\section{Maximum time borrowing in two-phase latch pipelines}

\subsection{Clock, latches and conventions}

Two clock phases, $\phi_1$ and $\phi_2$, have the same period $T$ and the same high time $w$. Phase $\phi_2$ is $\phi_1$ delayed by $T/2$. Between the fall of either phase and the next rise of the other, both are low for the non-overlap time $t_{\mathrm{no}}$. Successive rises lie $T/2$ apart, so
\begin{equation}
 w+t_{\mathrm{no}}=\frac{T}{2},\qquad w=\frac{T}{2}-t_{\mathrm{no}} .
 \label{eq:width}
\end{equation}

A pipeline consists of latches $k=1,2,3,\ldots$ with combinational logic between them. Odd latches are driven by $\phi_1$ and even latches by $\phi_2$. A latch is transparent while its phase is high and holds its value while its phase is low. Stage $k$ comprises latch $k$ and the logic between it and latch $k+1$. One data word is followed through the pipeline. Its nominal opening edge at latch $k$ is at
\begin{equation}
 \tau_k=(k-1)\frac{T}{2}.
\end{equation}

The derivation uses these premises.
\begin{enumerate}
 \item Each clock edge reaches its latch late by its own displacement, which lies between $0$ and $t_{\mathrm{skew}}$. The displacements of different edges are independent, and the pipeline must work for every combination of them. Latch $k$ thus opens at $\tau_k+\varepsilon_k$ and closes at $\tau_k+w+\eta_k$, with $0\le\varepsilon_k,\eta_k\le t_{\mathrm{skew}}$.
 \item Data must be settled at a latch input at least $t_{\mathrm{setup}}$ before the latch closes, and must stay unchanged until $t_{\mathrm{hold}}$ after it closes.
 \item If the setup condition is met, the latch output is settled a time $t_{\mathrm{L}}$ after the later of two events: the arrival of the data and the opening of the latch.
 \item The logic of stage $k$ has the largest delay $p_k$. The largest delay of the whole stage is $D_k=t_{\mathrm{L}}+p_k$.
 \item The word reaches latch 1 no later than $\tau_1=0$.
\end{enumerate}

The nominal share of a stage is one half-cycle, $T/2$. The excess of stage $k$ is
\begin{equation}
 e_k=D_k-\frac{T}{2}.
 \label{eq:excess}
\end{equation}
A positive $e_k$ is the time that stage $k$ borrows from stage $k+1$. A negative $e_k$ is time that the stage can give back.

\subsection{Upper bound for one stage}

Let $a_k$ be the arrival time of the word at latch $k$, measured from $\tau_k$. The word departs at the later of arrival and opening, and then needs $D_k$ to reach latch $k+1$. Since $\tau_{k+1}=\tau_k+T/2$,
\begin{equation}
 a_{k+1}=\max(a_k,\varepsilon_k)+D_k-\frac{T}{2}
        =\max(a_k,\varepsilon_k)+e_k .
 \label{eq:arrival}
\end{equation}
The setup condition at latch $k+1$ reads
\begin{equation}
 a_{k+1}\le w+\eta_{k+1}-t_{\mathrm{setup}} .
 \label{eq:setup}
\end{equation}

The maximum in (\ref{eq:arrival}) is at least $\varepsilon_k$, so $a_{k+1}\ge\varepsilon_k+e_k$. Condition (\ref{eq:setup}) therefore requires
\begin{equation}
 e_k\le w-t_{\mathrm{setup}}-(\varepsilon_k-\eta_{k+1}) .
\end{equation}
This must hold for every combination of displacements. The right-hand side is smallest when the sending latch opens as late as possible, $\varepsilon_k=t_{\mathrm{skew}}$, and the receiving latch closes as early as possible, $\eta_{k+1}=0$. Inserting $w$ from (\ref{eq:width}) gives
\begin{equation}
 e_k\le B,\qquad
 B=\frac{T}{2}-t_{\mathrm{no}}-t_{\mathrm{setup}}-t_{\mathrm{skew}} .
 \label{eq:bound}
\end{equation}
No stage can borrow more than $B$, whatever the delays of the other stages. In the following, $B\ge 0$ is assumed.

\subsection{Condition for the whole pipeline}

A late word may pass its lateness on, so the stages have to be examined together. The right-hand side of (\ref{eq:arrival}) does not decrease when $a_k$ or $\varepsilon_k$ increases. The latest possible arrival $\hat a_{k+1}$ hence follows from setting every opening displacement to $t_{\mathrm{skew}}$:
\begin{equation}
 \hat a_{k+1}=\max(\hat a_k,t_{\mathrm{skew}})+e_k,\qquad \hat a_1\le 0 .
 \label{eq:worst}
\end{equation}
Its solution is
\begin{equation}
 \hat a_{k+1}=t_{\mathrm{skew}}+M_k,\qquad
 M_k=\max_{1\le j\le k}\ \sum_{i=j}^{k}e_i .
 \label{eq:runs}
\end{equation}
The proof is by induction. For $k=1$, $\hat a_1\le 0\le t_{\mathrm{skew}}$ gives $\hat a_2=t_{\mathrm{skew}}+e_1$, and $M_1=e_1$. If (\ref{eq:runs}) holds for $\hat a_k$, then
\begin{equation}
 \hat a_{k+1}=\max(t_{\mathrm{skew}}+M_{k-1},\,t_{\mathrm{skew}})+e_k
 =t_{\mathrm{skew}}+\max(M_{k-1}+e_k,\;e_k).
\end{equation}
The first entry of the last maximum covers all runs of stages that end at $k$ and start earlier. The second covers the run that consists of stage $k$ alone. Together they form $M_k$.

The closing edge of latch $k+1$ is none of the opening edges in (\ref{eq:worst}), so it can have $\eta_{k+1}=0$ in the same case. The setup condition then becomes $t_{\mathrm{skew}}+M_k\le w-t_{\mathrm{setup}}$, which is
\begin{equation}
 \sum_{i=j}^{k}e_i\le B\qquad\mbox{for all } 1\le j\le k .
 \label{eq:allruns}
\end{equation}
Setup is met at every latch after the first if and only if the summed excess of every run of consecutive stages is at most $B$. The skew enters once per run, not once per stage.

The bound (\ref{eq:bound}) is attained. Take $e_1=B$ and $e_k\le 0$ for all later stages. Runs that contain stage 1 then sum to at most $B$, and all other runs sum to at most $0$, so (\ref{eq:allruns}) is satisfied. Hence $B$ is the maximum time that one stage can borrow.

\subsection{Hold condition and the choice of non-overlap}

The next word follows one period later. It can leave latch $k$ no earlier than the opening edge, which comes no earlier than $\tau_k+T$. Let $m$ be a lower bound on the delay from this opening edge to the first change at the input of latch $k+1$, valid for all stages. The current word must be held at latch $k+1$ until $\tau_{k+1}+w+\eta_{k+1}+t_{\mathrm{hold}}$, where $\tau_{k+1}+w=\tau_k+T-t_{\mathrm{no}}$. With $\eta_{k+1}=t_{\mathrm{skew}}$ as the worst case, hold is guaranteed if
\begin{equation}
 m\ge t_{\mathrm{hold}}+t_{\mathrm{skew}}-t_{\mathrm{no}} .
 \label{eq:hold}
\end{equation}
The smallest non-negative non-overlap that fulfils (\ref{eq:hold}) is $\max(0,\,t_{\mathrm{hold}}+t_{\mathrm{skew}}-m)$. If $m<t_{\mathrm{hold}}+t_{\mathrm{skew}}$, inserting it into (\ref{eq:bound}) yields
\begin{equation}
 B_{\mathrm{h}}=\frac{T}{2}-t_{\mathrm{setup}}-t_{\mathrm{hold}}-2t_{\mathrm{skew}}+m .
 \label{eq:bhold}
\end{equation}
Here the skew counts twice: once for the late word and once for the early successor.

\subsection{Two half-cycles with full return}

Consider a multiplier that occupies stages 1 and 2. Its product must reach latch 3 before the earliest possible opening of that latch, so that the multiplier borrows nothing from the following cycle. This demands $\hat a_3\le 0$. By (\ref{eq:runs}),
\begin{equation}
 e_2\le -t_{\mathrm{skew}},\qquad e_1+e_2\le -t_{\mathrm{skew}} .
 \label{eq:return}
\end{equation}
For $e_1\ge 0$ the second inequality implies the first. Together with (\ref{eq:bound}), the time borrowed by stage 1 is limited to
\begin{equation}
 e_1\le\min\left(B,\;B_{\mathrm{r}}\right),\qquad
 B_{\mathrm{r}}=\frac{T}{2}-D_2-t_{\mathrm{skew}} .
 \label{eq:two}
\end{equation}
The difference $B_{\mathrm{r}}-B=t_{\mathrm{no}}+t_{\mathrm{setup}}-D_2$ shows which limit acts. The closing edge of latch 2 sets the limit if $D_2<t_{\mathrm{no}}+t_{\mathrm{setup}}$. The delay of stage 2 sets it if $D_2>t_{\mathrm{no}}+t_{\mathrm{setup}}$.

\subsection{Numerical illustration: an unbalanced multiplier}

A model multiplier runs at a period of $T=1000$~ps. Stage 1 contains the partial-product generation and the compression tree, with an assumed logic delay $p_1=560$~ps. Stage 2 contains the final adder, with an assumed $p_2=270$~ps. The clock and latch parameters are likewise assumed:
\begin{center}
\begin{tabular}{lr}
\hline
Assumed parameter & Value (ps)\\
\hline
non-overlap $t_{\mathrm{no}}$ & 40\\
setup time $t_{\mathrm{setup}}$ & 30\\
hold time $t_{\mathrm{hold}}$ & 20\\
skew $t_{\mathrm{skew}}$ & 25\\
largest latch delay $t_{\mathrm{L}}$ & 45\\
smallest latch delay, used as $m$ & 30\\
\hline
\end{tabular}
\end{center}

The stage delays are $D_1=605$~ps and $D_2=315$~ps. Stage 1 exceeds its half-cycle and borrows
\begin{equation}
 e_1=D_1-\frac{T}{2}=105\ \mathrm{ps}.
\end{equation}
Equation (\ref{eq:bound}) permits
\begin{equation}
 B=\frac{T}{2}-t_{\mathrm{no}}-t_{\mathrm{setup}}-t_{\mathrm{skew}}=405\ \mathrm{ps}.
\end{equation}
Full return within the cycle permits $B_{\mathrm{r}}=160$~ps. This is the smaller limit, because $D_2$ exceeds $t_{\mathrm{no}}+t_{\mathrm{setup}}$. The borrowed time satisfies both limits and leaves a margin of 55~ps.

Condition (\ref{eq:hold}) requires a non-overlap of at least 15~ps, which the chosen value fulfils. Reducing the non-overlap to this minimum would raise $B$ to $B_{\mathrm{h}}=430$~ps. It would leave $B_{\mathrm{r}}$ unchanged, since $t_{\mathrm{no}}$ does not occur in it.

The gain in clock period follows with all delays and $t_{\mathrm{no}}$ held fixed. Without borrowing, the word must reach latches 2 and 3 before their earliest opening, so both $D_1+t_{\mathrm{skew}}$ and $D_2+t_{\mathrm{skew}}$ must fit into $T/2$. The slower stage 1 then sets the shortest period,
\begin{equation}
 T_{\mathrm{hard}}=2(D_1+t_{\mathrm{skew}})=1260\ \mathrm{ps}.
\end{equation}
With borrowing and full return, the second inequality in (\ref{eq:return}) gives
\begin{equation}
 T_{\mathrm{borrow}}=D_1+D_2+t_{\mathrm{skew}}=945\ \mathrm{ps}.
\end{equation}
At this period the setup condition at latch 2, $T\ge D_1+t_{\mathrm{no}}+t_{\mathrm{setup}}+t_{\mathrm{skew}}=700$~ps, is also met, as is the first inequality in (\ref{eq:return}), $T\ge 2(D_2+t_{\mathrm{skew}})=680$~ps. The model multiplier thus accepts operands at a rate higher by a factor of 1.33 than it would without borrowing.

The same conditions fix where latch 2 may be placed at $T=1000$~ps. Suppose that moving it transfers delay between $p_1$ and $p_2$ and keeps their sum $p_1+p_2=830$~ps. The sum $e_1+e_2$ then does not change and continues to satisfy (\ref{eq:return}). The first inequality in (\ref{eq:return}) limits $p_2$ and so requires
\begin{equation}
 p_1\ge (p_1+p_2)+t_{\mathrm{L}}+t_{\mathrm{skew}}-\frac{T}{2}=400\ \mathrm{ps}.
\end{equation}
The bound (\ref{eq:bound}) requires $p_1\le T/2+B-t_{\mathrm{L}}=860$~ps, which is more than the whole logic delay and so excludes no position. Latch 2 may therefore stand at any point of the logic from $p_1=400$~ps up to its end, with the period unchanged.

How much does the shortest clock period depend on where latch 2 stands? The plot shows this period with and without borrowing as $p_1$ varies, with $p_1+p_2=830$~ps and the tabulated clock and latch parameters held fixed. Without borrowing the period rises steeply on both sides of the balanced position, whereas with borrowing and full return it stays at 945~ps over a wide range and remains below the chosen 1000~ps from $p_1=400$~ps to the end of the logic.

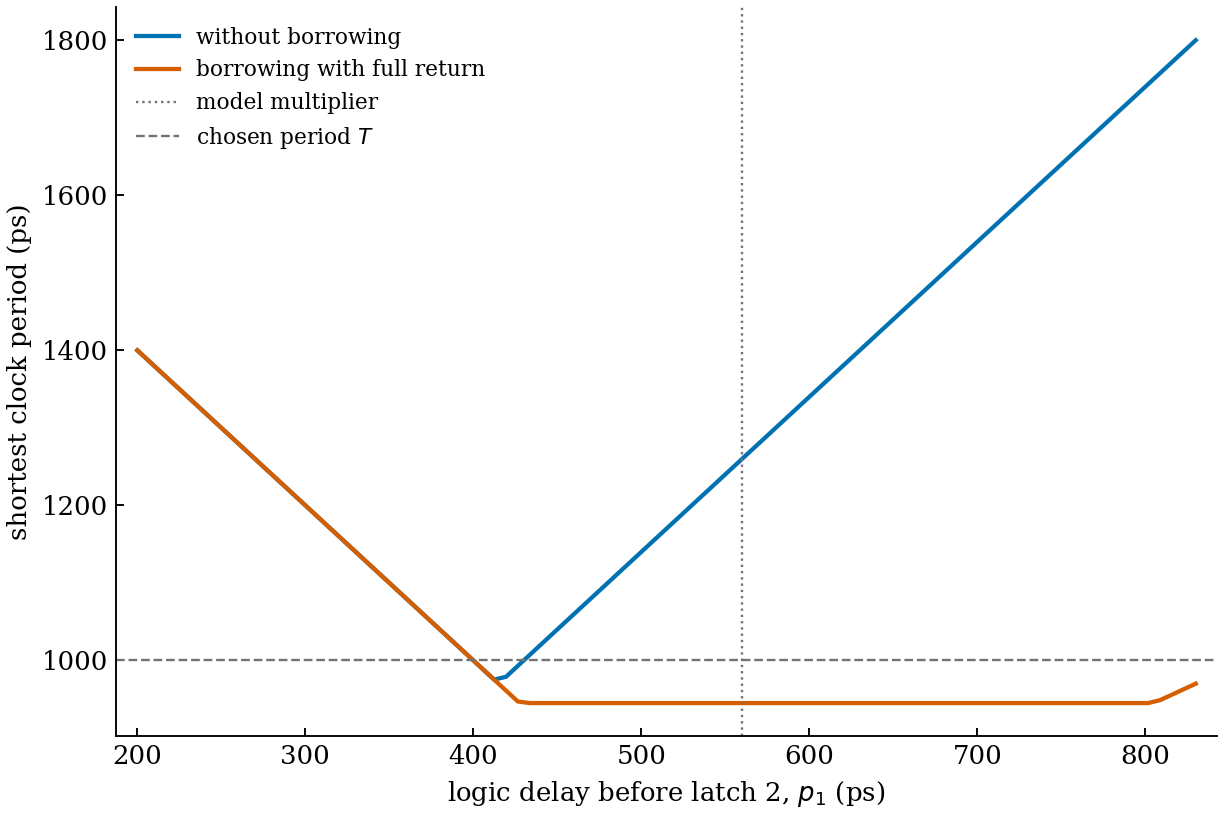

